Working notes: the least phase variance an off-axis electron hologram allows

Conventions. I write the expected density of detected electrons along the direction x across the fringes as

q(x) = (N/L) [1 + V cos(kx + φ)],   0 < V < 1.

The evaluated length L holds a whole number of fringes, so kL is a whole multiple of 2π. N is the expected number of electrons in the region, V the fringe visibility and φ the phase in radians. I take V and N as known until Problem 5. Electrons arrive independently, as a Poisson process, and each one is recorded once, in the pixel where it lands. A prime means the derivative with respect to φ. Angle brackets ⟨ ⟩ mean the uniform average over θ = kx + φ from 0 to 2π.

An estimate T of the phase is a number computed from the recorded counts, on one chosen branch of the phase. I call it locally unbiased at φ when its mean E[T] equals φ and dE[T]/dφ = 1 there. An estimate that is unbiased throughout an open interval of φ has both properties at each point of that interval. I take var(T) to be finite, and I take derivatives of E[T] under the sum over outcomes.

Problem 1. From Poisson counts to a variance bound

Pixel j records a count n_j with Poisson mean λ_j(φ) > 0, independently of the other pixels. I want a lower bound on var(T) in terms of the λ_j.

Solution. The probability of a set of counts is

p = Π_j exp(−λ_j) λ_j^(n_j) / n_j!

Its logarithmic derivative, the score, is

s = ∂ ln p/∂φ = Σ_j (n_j/λ_j − 1) λ_j′.

Since E[n_j] = λ_j, the score has mean zero. Since var(n_j) = λ_j and the counts are independent,

var(s) = Σ_j (λ_j′)²/λ_j ≡ F.

F is the Fisher information about φ. I now differentiate the mean of T:

dE[T]/dφ = Σ T p′ = Σ T p s = E[T s] = cov(T, s),

where the sums run over all outcomes and the last step uses E[s] = 0. For a locally unbiased T the left side is 1. The Cauchy-Schwarz inequality gives 1 = cov(T, s)² ≤ var(T) var(s), and therefore

var(T) ≥ 1/F.

This is the Cramér-Rao inequality for one parameter.

Problem 2. What pixels do to the information

The pixels tile the length L without gaps. I want an upper limit on F that holds for every choice of pixel widths, and then the value of F for four equal pixels per fringe.

Solution. The mean count of pixel j is λ_j = ∫ q dx over that pixel, so λ_j′ = ∫ q′ dx. I write q′ = (q′/√q) √q and apply the Cauchy-Schwarz inequality inside the pixel:

(λ_j′)² ≤ [∫ (q′)²/q dx] λ_j.

Dividing by λ_j and summing over the pixels gives

F ≤ ∫ (q′)²/q dx, taken over the full length L.

With q′ = −(N/L) V sin(kx + φ), and with whole fringes, the right side becomes N J, where

J = ⟨V² sin²θ / (1 + V cos θ)⟩.

Because q and q′ are continuous and q is positive, the pixel sum tends to this integral as the largest pixel width tends to zero. So N J is the information of infinitely fine pixels, and the bound var(T) ≥ 1/(N J) holds for any tiling.

For the four-pixel case I place the pixel edges at θ = 0, π/2, π and 3π/2 in each fringe. Adding up equivalent pixels of all fringes, I get

pixel 1:  λ = (N/2π)(π/2 + V),  λ′ = −N V/2π
pixel 2:  λ = (N/2π)(π/2 − V),  λ′ = −N V/2π
pixel 3:  λ = (N/2π)(π/2 − V),  λ′ = +N V/2π
pixel 4:  λ = (N/2π)(π/2 + V),  λ′ = +N V/2π

The information is then

F₄ = (N V²/2π) · 2 [1/(π/2 + V) + 1/(π/2 − V)] = N V² / (π²/4 − V²).

Equivalent pixels of different fringes have the same ratio λ′/λ, so adding them up before computing F leaves F unchanged. Here V is the visibility of the arriving density, before the pixels integrate it.

Problem 3. The integral in closed form

I want J as an explicit function of V.

Solution. I rewrite the numerator so that the denominator divides out:

V² sin²θ = V² − V² cos²θ = (1 − V² cos²θ) − (1 − V²).

The first bracket is (1 − V cos θ)(1 + V cos θ), hence

V² sin²θ / (1 + V cos θ) = 1 − V cos θ − (1 − V²)/(1 + V cos θ).

The average of the first two terms is 1. For the third I need ⟨1/(1 + V cos θ)⟩. I shift the period to −π < θ < π and set t = tan(θ/2), so that cos θ = (1 − t²)/(1 + t²) and dθ = 2 dt/(1 + t²). Then

∫ dθ/(1 + V cos θ) = ∫ 2 dt / [(1 + V) + (1 − V) t²] = 2π/√(1 − V²),

with t running from −∞ to ∞. The average is therefore 1/√(1 − V²), and

J = 1 − (1 − V²)/√(1 − V²) = 1 − √(1 − V²).

Together with Problems 1 and 2 this gives the phase limit of the hologram:

var(φ estimate) ≥ 1 / {N [1 − √(1 − V²)]}.

Problem 4. Low and high visibility

I want the form of the bound for V ≪ 1, its first correction, and its limit as V approaches 1.

Solution. I multiply numerator and denominator by 1 + √(1 − V²). Since (1 − √(1 − V²))(1 + √(1 − V²)) = V², the bound is

1/(N J) = [1 + √(1 − V²)] / (N V²).

The square root expands as 1 − V²/2 − V⁴/8 − …, so

1/(N J) = (1/N) [2/V² − 1/2 − V²/8 − …].

For V ≪ 1 the leading term is 2/(N V²). The ratio of the full bound to this leading term is

r = [1 + √(1 − V²)]/2,

which is below 1 for every V between 0 and 1. The low-visibility form thus lies above the true limit.

As V → 1, J → 1 and the bound tends to 1/N. In between, dJ/dV = V/√(1 − V²) is positive, so at fixed N the bound falls steadily as the visibility rises.

The information per electron, J, is plotted against the visibility V for infinitely fine pixels over whole fringes, together with its low-visibility form V²/2; the inverse of each curve, divided by N, is the corresponding variance. The two curves run together at small V and separate as V rises. Towards V = 1 the full result climbs steeply to 1, twice the value of the low-visibility form.

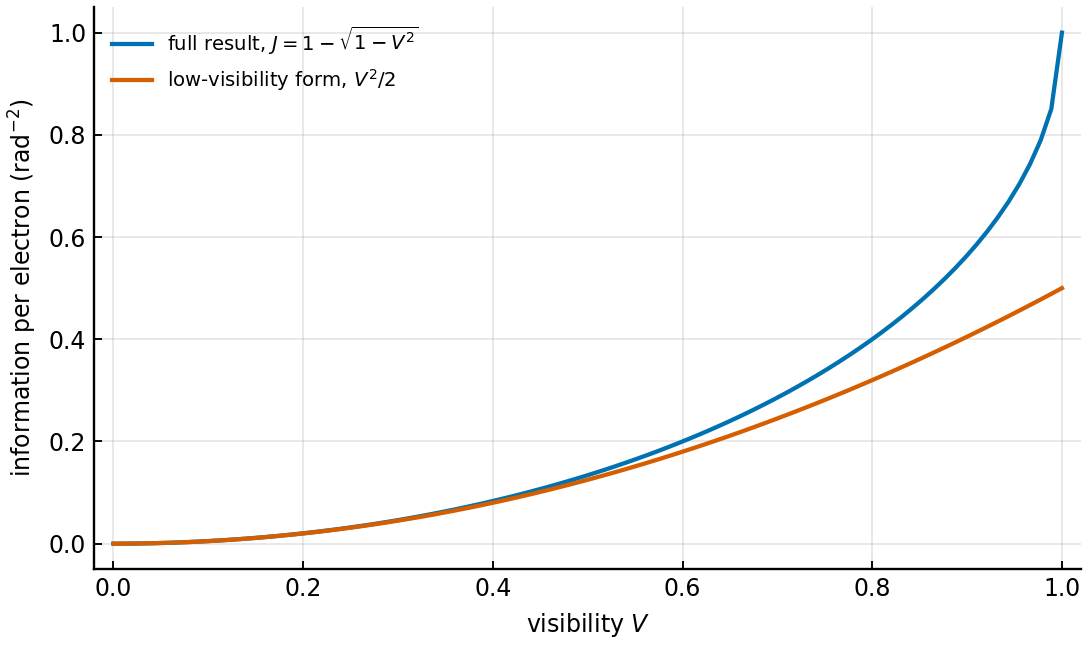

Problem 5. Dropping the known visibility and the known mean

I now let V and N be unknown and ask whether the phase limit rises. I also ask what changes when the total count is a fixed recorded number instead of a Poisson variable.

Solution. For several parameters a and b the information becomes a matrix, which for fine pixels has the entries

F_ab = ∫ (∂q/∂a)(∂q/∂b)/q dx.

The derivatives I need are

∂q/∂φ = −(N/L) V sin θ,   ∂q/∂V = (N/L) cos θ,   ∂q/∂N = q/N.

The mixed entries are

F_φV = −N V ⟨sin θ cos θ/(1 + V cos θ)⟩ = 0,
F_φN = −V ⟨sin θ⟩ = 0,
F_VN = ⟨cos θ⟩ = 0.

The first vanishes because its integrand is odd in θ. The diagonal entries are

F_φφ = N J,
F_VV = N ⟨cos²θ/(1 + V cos θ)⟩ = (N/V²) [1/√(1 − V²) − 1],
F_NN = 1/N.

For F_VV I used V² cos²θ = 1 − (1 − V cos θ)(1 + V cos θ) and the average from Problem 3. All three diagonal entries are positive, so the matrix is invertible. The matrix form of the Cramér-Rao inequality, for estimates unbiased in all three parameters, bounds var(φ estimate) by the φφ entry of the inverse matrix. That entry is 1/(N J), as before. Over whole fringes, then, not knowing V and N leaves the phase bound unchanged.

For a fixed recorded total n, the electron positions are independent draws from the density P(x) = q(x)/N, which no longer contains N. One electron carries the information

∫ (P′)²/P dx = J,

and n independent electrons carry n J. The argument of Problem 1, with p now the joint density of the positions, gives var(T) ≥ 1/(n J). The same formula therefore serves for an expected number and for a recorded number of electrons.

Problem 6. Two ways to read the phase

I choose a reference phase φ₀ and write θ₀ = kx + φ₀, with V and N known again and with pixels fine enough that each electron position x_i is known. I compare two sums over the electrons at a true phase φ = φ₀ + δ:

(a) T_a = φ₀ − (2/(N V)) Σ_i sin(kx_i + φ₀),

(b) T_b = φ₀ − (1/(N J)) Σ_i V sin(kx_i + φ₀) / [1 + V cos(kx_i + φ₀)].

I want the variance of each at δ = 0.

Solution. By Campbell's theorem, a sum Σ_i w(x_i) over a Poisson process of density q has mean ∫ w q dx and variance ∫ w² q dx for a bounded weight w.

For (a), the mean of the sine sum is

N ⟨sin θ₀ [1 + V cos(θ₀ + δ)]⟩ = −(N V/2) sin δ,

so E[T_a] = φ₀ + sin δ. At δ = 0 the value is φ₀ and the slope is 1, so T_a is locally unbiased there. Its variance at δ = 0 is

var(T_a) = (4/(N² V²)) · N ⟨sin²θ (1 + V cos θ)⟩ = 2/(N V²),

because ⟨sin²θ⟩ = 1/2 and ⟨sin²θ cos θ⟩ = 0.

For (b), the weight is w = q′/(q N J), evaluated at φ₀. At δ = 0 the sum has the mean ∫ q′ dx/(N J) = 0, and the slope of the mean is ∫ w q′ dx = N J/(N J) = 1. The variance is

var(T_b) = ∫ (q′)²/q dx / (N J)² = 1/(N J).

So T_b reaches the bound at φ = φ₀. The plain sine sum has the variance 2/(N V²) at any visibility, which exceeds the bound by the factor 1/r of Problem 4. The gain of (b) comes from its denominator: it gives electrons near the dark fringes, where the Poisson noise is lower, a larger weight.

Problem 7. The phase limit for a biased GaAs diode hologram

A hologram of a biased GaAs diode has V = 0.3, and I sum 100000 electrons over whole fringes. I want the smallest standard deviation of the phase, the value from the low-visibility form, and the cost of four pixels per fringe.

Solution. The information per electron is

J = 1 − √(1 − V²) = 0.04606.

The variance bound is 1/(N J) = 2.17 × 10⁻⁴ rad², and its square root is

σ_φ = 14.73 mrad, or 0.844°.

The low-visibility form gives √(2/(N V²)) = 14.91 mrad. It exceeds the full limit by 1.17 % in standard deviation.

With four pixels per fringe and the edges placed as in Problem 2, the information falls to the fraction F₄/(N J) = 0.822 of the fine-pixel value. The bound on the standard deviation is then 16.25 mrad.

No property of GaAs has entered: at fixed V and N the phase limit is set by counting alone.

Problem 8. From phase to potential in the diode

I record one hologram with bias and one without, each with the V and N of Problem 7, and subtract the two phases. The accelerating voltage is U = 300 kV, and the foil has an assumed thickness t = 200 nm. I want the smallest standard deviation of the bias-induced potential change u at a chosen point, and the number of electrons per hologram that a standard deviation of 5 mV requires.

Premises. The bias changes the potential by u uniformly through the thickness t and leaves it unchanged outside the foil and along the reference wave. Electrons cross the foil on straight paths, and u acts to first order. The foil and the optics stay the same between the two holograms.

Solution. The static phase of the foil is common to both holograms and cancels in the difference. What remains comes from u. A potential change u raises the kinetic energy of an electron inside the foil by e u, where e is the elementary charge. From E² = (pc)² + (mc²)² I get dE/dp = pc²/E = v, the electron speed. The momentum thus changes by e u/v, and with waves written as exp(ipz/ħ) the phase changes by

Δφ = C u t,   C = e/(ħ v).

The speed follows from the total energy γ mc² with

γ = 1 + eU/(mc²),   v = c √(1 − 1/γ²).

Here v = 0.777 c and C = 0.006526 rad/(V nm), so the foil turns a potential change into phase at the rate C t = 1.31 rad/V.

The two holograms are independent, so the variances of their phase estimates add:

var(Δφ) ≥ 2/(N J).

Dividing by (C t)² and taking the root gives

σ_u ≥ √(2/(N J)) / (C t) = 16.0 mV.

This number belongs to the model foil of the assumed thickness. Solving the same relation for N gives the count for a chosen σ_u:

N ≥ 2 / [J (C t σ_u)²].

For σ_u = 5 mV this is 1.02 × 10⁶ electrons in each hologram, or 10.2 times the number summed in Problem 7. At fixed visibility and thickness, halving σ_u takes four times as many electrons.